# Why does a linearly graded film keep a dislocation-free zone at its surface, and how thick is it?

**Question.** I am looking at a graded InGaAs buffer on GaAs, with a misfit to the substrate that rises linearly with height. At equilibrium, misfit dislocations are said to fill the lower part of the film, while a top zone of thickness

$$w=\sqrt{\frac{2E_d}{M\,b_{\rm eff}\,f'}}$$

stays free of them and carries the strain $f'w$ at the surface. Here $f'$ is the misfit gradient, $E_d$ the dislocation energy per length, $M$ the biaxial modulus and $b_{\rm eff}$ the relieving part of the Burgers vector. Where does the formula come from, and how do I know that no other arrangement of dislocations has a lower energy?

---

## Answer

The zone exists because a dislocation relieves only the material above it. Close to the surface there is too little strained material above a line to pay for its energy. The derivation writes the energy as a functional of the dislocation density, finds the density that satisfies the equilibrium conditions, and then proves that every other density costs more.

### 1. Premises and conventions

The film occupies $0\le z\le h$, with the substrate below $z=0$ and a free surface at $z=h$.

1. **Misfit.** The film's natural lattice parameter $a(z)$ exceeds that of the substrate, $a_s$, by the fraction $f(z)=[a(z)-a_s]/a_s=f'z$, with constant $f'>0$. Strains are small, and terms of second order in them are dropped.
2. **Substrate.** It is so thick that it stays flat and unstrained on average.
3. **Elasticity.** The film is linear elastic and isotropic, with the same Young's modulus $Y$ and Poisson ratio $\nu$ at all heights.
4. **Dislocations.** Two families of straight lines lie in the film, parallel to the surface. One runs along $x$, the other along $y$. Both have the same density $\rho(z)\ge 0$, which is the number of lines of **one** family per area of the cross-section perpendicular to them. The density is smoothed over many lines, and a row of lines at one height counts as a narrow peak of $\rho$.
5. **Burgers vector.** Its component in the film plane and perpendicular to the line has magnitude $b_{\rm eff}$ and the sign that relieves the misfit. The other components cancel on average within each layer.
6. **Line energy.** Each line costs $E_d$ per length, independent of height and density. This includes the core and the strain field that varies from place to place within a layer.
7. **Equilibrium.** Lines can be added, removed and moved until the energy is least.

I count the mean in-plane strain $\varepsilon(z)$ as positive in **compression**.

### 2. Mean strain in a layer

Take a length $L$ of the substrate along $x$. A film layer with the same number of lattice planes would have the natural length $(1+f)L$.

Let $N(z)$ be the number of lines of one family per length that lie below height $z$:

$$N(z)=\int_0^z\rho(\zeta)\,d\zeta .$$

Each of these lines ends some lattice planes, and so shortens the natural length of the layers above it by $b_{\rm eff}$. The layer at $z$ thus has the natural length $(1+f)L-b_{\rm eff}NL$, but the substrate holds it at $L$. To first order its compression is

$$\varepsilon(z)=f'z-b_{\rm eff}N(z). \tag{1}$$

The other family does the same along $y$, so the mean strain is equal in both directions.

### 3. Energy of the film

**The mean stress.** Force balance makes the average of $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$ over a horizontal plane independent of $z$. These averages vanish at the free surface, so they vanish at all heights in the film. What remains is an equal stress in $x$ and $y$. Hooke's law, written for the compressive magnitudes, gives

$$\varepsilon=\frac{\sigma-\nu\sigma}{Y}\quad\Rightarrow\quad \sigma=M\varepsilon,\qquad M=\frac{Y}{1-\nu}.$$

The two in-plane directions each contribute $\tfrac12\sigma\varepsilon$, so the energy per volume is $M\varepsilon^2$.

**No cross term.** The local strain is the mean strain plus a part that averages to zero over each horizontal plane. The cross term in the elastic energy is the mean stress, which depends on $z$ alone, times this varying part. Its integral over the plane is zero. The energy of the mean strain and the energy of the varying part therefore add, and the latter is already contained in $E_d$.

**The lines.** A density $\rho$ per cross-section equals a line length $\rho$ per volume. Two families cost $2E_d\rho$ per volume.

The energy per film area is then

$$U[\rho]=\int_0^h\left[M\varepsilon^2+2E_d\,\rho\right]dz. \tag{2}$$

### 4. What one more dislocation costs

Add a few lines, $\delta N$ per length in each family, at the height $\zeta$. By (1), $\varepsilon$ drops by $b_{\rm eff}\,\delta N$ everywhere above $\zeta$ and stays as it was below. To first order in $\delta N$,

$$\delta U=2\,\mu(\zeta)\,\delta N,\qquad \mu(\zeta)=E_d-M b_{\rm eff}\int_\zeta^h\varepsilon(z)\,dz. \tag{3}$$

So $\mu$ is the net cost per length of a new line: its own energy minus the work that the strained material above it gives back.

At a minimum, adding lines must not lower the energy. Where lines are present, removing some must not lower it either. Hence

$$\mu(z)\ge0\ \text{ everywhere},\qquad \mu(z)=0\ \text{ where }\rho(z)>0. \tag{4}$$

### 5. Solving the conditions

**The top is clean.** At $z=h$ the integral in (3) is empty, so $\mu(h)=E_d>0$. Since $\mu$ is continuous, it stays positive over some finite depth, and by (4) there are no dislocations there.

**The dislocated part is unstrained on average.** In an interval filled with dislocations, $\mu=0$ throughout, so its derivative vanishes too. From (3),

$$\frac{d\mu}{dz}=M b_{\rm eff}\,\varepsilon(z)=0\quad\Rightarrow\quad\varepsilon=0 .$$

Differentiating (1) then gives $0=f'-b_{\rm eff}\rho$, or

$$\rho=\frac{f'}{b_{\rm eff}}. \tag{5}$$

**Joining the two parts.** Since $f(0)=0$, this density can begin at the substrate with $\varepsilon=0$. Let it extend up to $z_c=h-w$, with no lines above. Then

$$\varepsilon(z)=\begin{cases}0,&0\le z\le z_c\\ f'(z-z_c),&z_c\le z\le h.\end{cases} \tag{6}$$

The condition $\mu(z_c)=0$ fixes $w$:

$$E_d=M b_{\rm eff}\int_{z_c}^{h}f'(z-z_c)\,dz=\tfrac12 M b_{\rm eff}f'w^2 ,$$

$$\boxed{\,w=\sqrt{\frac{2E_d}{M b_{\rm eff}f'}}\,,\qquad \varepsilon(h)=f'w=\sqrt{\frac{2E_df'}{M b_{\rm eff}}}\,} \tag{7}$$

In the clean zone, (3) and (6) give

$$\mu(z)=\tfrac12 M b_{\rm eff}f'(z-z_c)^2\ge0 , \tag{8}$$

so both conditions in (4) are met at all heights. This solution requires $h>w$.

**Thinner films.** Without any dislocations, $\varepsilon=f'z$, and $\mu$ is smallest at the substrate, where it equals $E_d-\tfrac12Mb_{\rm eff}f'h^2$. This is non-negative exactly when $h\le w$. The same length $w$ is therefore the thickness up to which the graded film has no dislocations at equilibrium.

### 6. Why no other arrangement does better

Call the solution $\rho_0$, with strain $\varepsilon_0$ and cost $\mu_0$. Let $\rho\ge0$ be any other density, and define

$$\Delta\rho=\rho-\rho_0,\qquad \eta(z)=\int_0^z\Delta\rho(\zeta)\,d\zeta .$$

The new strain is $\varepsilon_0-b_{\rm eff}\eta$. Inserting it in (2) gives, without approximation,

$$U[\rho]-U[\rho_0]=\int_0^h\left[M b_{\rm eff}^2\eta^2-2M b_{\rm eff}\,\varepsilon_0\eta+2E_d\,\Delta\rho\right]dz .$$

Exchange the order of integration in the middle term:

$$\int_0^h\varepsilon_0(z)\,\eta(z)\,dz=\int_0^h\Delta\rho(\zeta)\left[\int_\zeta^h\varepsilon_0(z)\,dz\right]d\zeta .$$

By the definition of $\mu_0$, the last two terms combine to

$$U[\rho]-U[\rho_0]=M b_{\rm eff}^2\int_0^h\eta^2\,dz+2\int_0^h\mu_0\,\Delta\rho\,dz. \tag{9}$$

The first integral cannot be negative. In the second, $\mu_0=0$ in the dislocated part. In the clean zone $\rho_0=0$, so $\Delta\rho=\rho\ge0$, while $\mu_0\ge0$. The second integral cannot be negative either.

Thus $\rho_0$ has the lowest energy. Equality in (9) needs $\eta=0$ at all heights, which means the same distribution of lines, so the minimum is unique. The argument used only (4), and therefore also covers the dislocation-free state for $h\le w$.

### 7. Consequences

**Energy gained.** The clean zone stores $\int_0^w M(f'u)^2du=\tfrac13Mf'^2w^3$. The lines cost $2E_d(f'/b_{\rm eff})(h-w)$, which equals $Mf'^2w^2(h-w)$ by (7). Together,

$$U_0=M f'^2w^2\left(h-\tfrac23w\right). \tag{10}$$

The film without dislocations has $U_{\rm coh}=\tfrac13Mf'^2h^3$. The difference is

$$U_{\rm coh}-U_0=\tfrac13Mf'^2(h-w)^2(h+2w),$$

which is positive for $h>w$ and vanishes at $h=w$.

**Slower grading.** Reducing $f'$ to a quarter doubles $w$ and halves the surface strain. The mean distance between lines of one family, $\rho^{-1/2}$, doubles as well. The ratio of the two lengths obeys

$$w^2\rho=\frac{2E_d}{M b_{\rm eff}^2},$$

which does not contain $f'$. Slower grading enlarges the whole pattern without making it finer relative to $w$.

**Matching a cap layer.** The in-plane lattice parameter at the surface exceeds that of the substrate by the fraction $f'h-f'w=f'(h-w)$. A uniform cap with this misfit and the same elastic constants fits on top without mean strain. It adds nothing to the integral in (3), so $\mu$ in the buffer is unchanged, and $\mu=E_d>0$ in the cap. Conditions (4) still hold: the cap has no dislocations at equilibrium, and those in the buffer stay where they are.

### 8. Numbers for a graded buffer

I use a model buffer of the InGaAs-on-GaAs kind. The results belong to this model, since its elastic and dislocation parameters are assumed.

Given:

- film thickness $h$ = 2000 nm
- misfit at the surface $f(h)$ = 2 %

Assumed:

- biaxial modulus $M$ = 100 GPa
- line energy $E_d$ = 25 eV/nm
- relieving Burgers component $b_{\rm eff}$ = 0.2 nm

The gradient is $f'=f(h)/h$ = 10000 m⁻¹. Equation (7) then gives

- clean zone: $w$ = 200 nm
- compressive strain at the surface: $f'w$ = 0.200 %
- compressive stress at the surface: $Mf'w$ = 200 MPa

Since $w<h$, the dislocated solution applies. Below the clean zone, each family has the density $f'/b_{\rm eff}$ = 5.00 × 10⁹ cm⁻². The energy is 0.748 J/m², against 26.7 J/m² for the same film without dislocations.

A cap layer that is to sit on this buffer without mean strain needs the misfit $f'(h-w)$ = 1.80 % to the substrate, rather than the 2 % of the buffer's own surface composition.

Misfit and strain are plotted against the height $z$ in this buffer, with $h$ = 2000 nm, $f(h)$ = 2 %, $M$ = 100 GPa, $E_d$ = 25 eV/nm and $b_{\rm eff}$ = 0.2 nm. Up to $z_c$ = 1800 nm the part relieved by dislocations, $b_{\rm eff}N$, coincides with the misfit, and the mean strain is zero. Above $z_c$ the relieved part stays constant, at the misfit that suits the cap, while the strain rises linearly to 0.200 % at the surface.

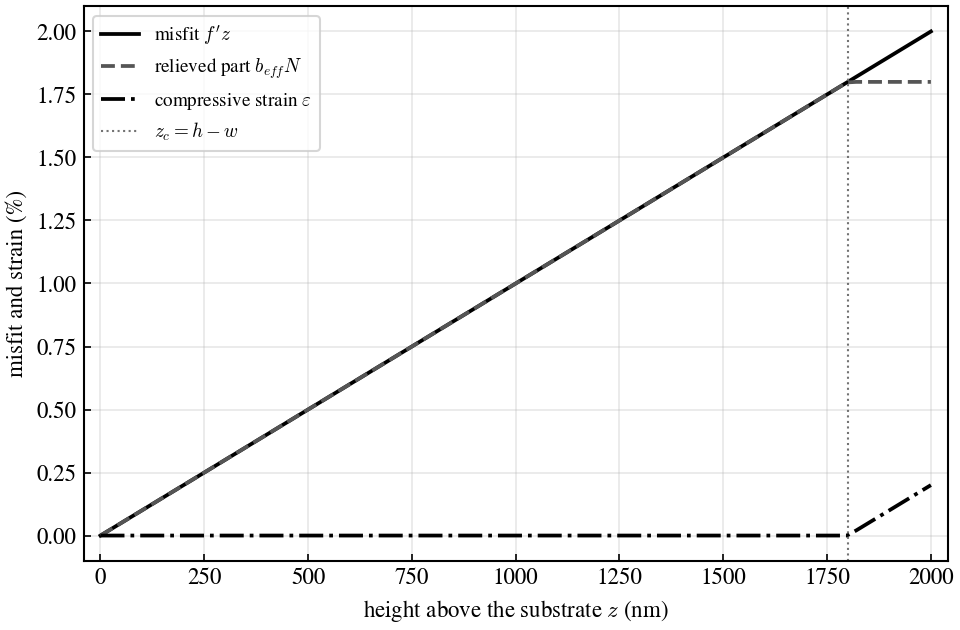

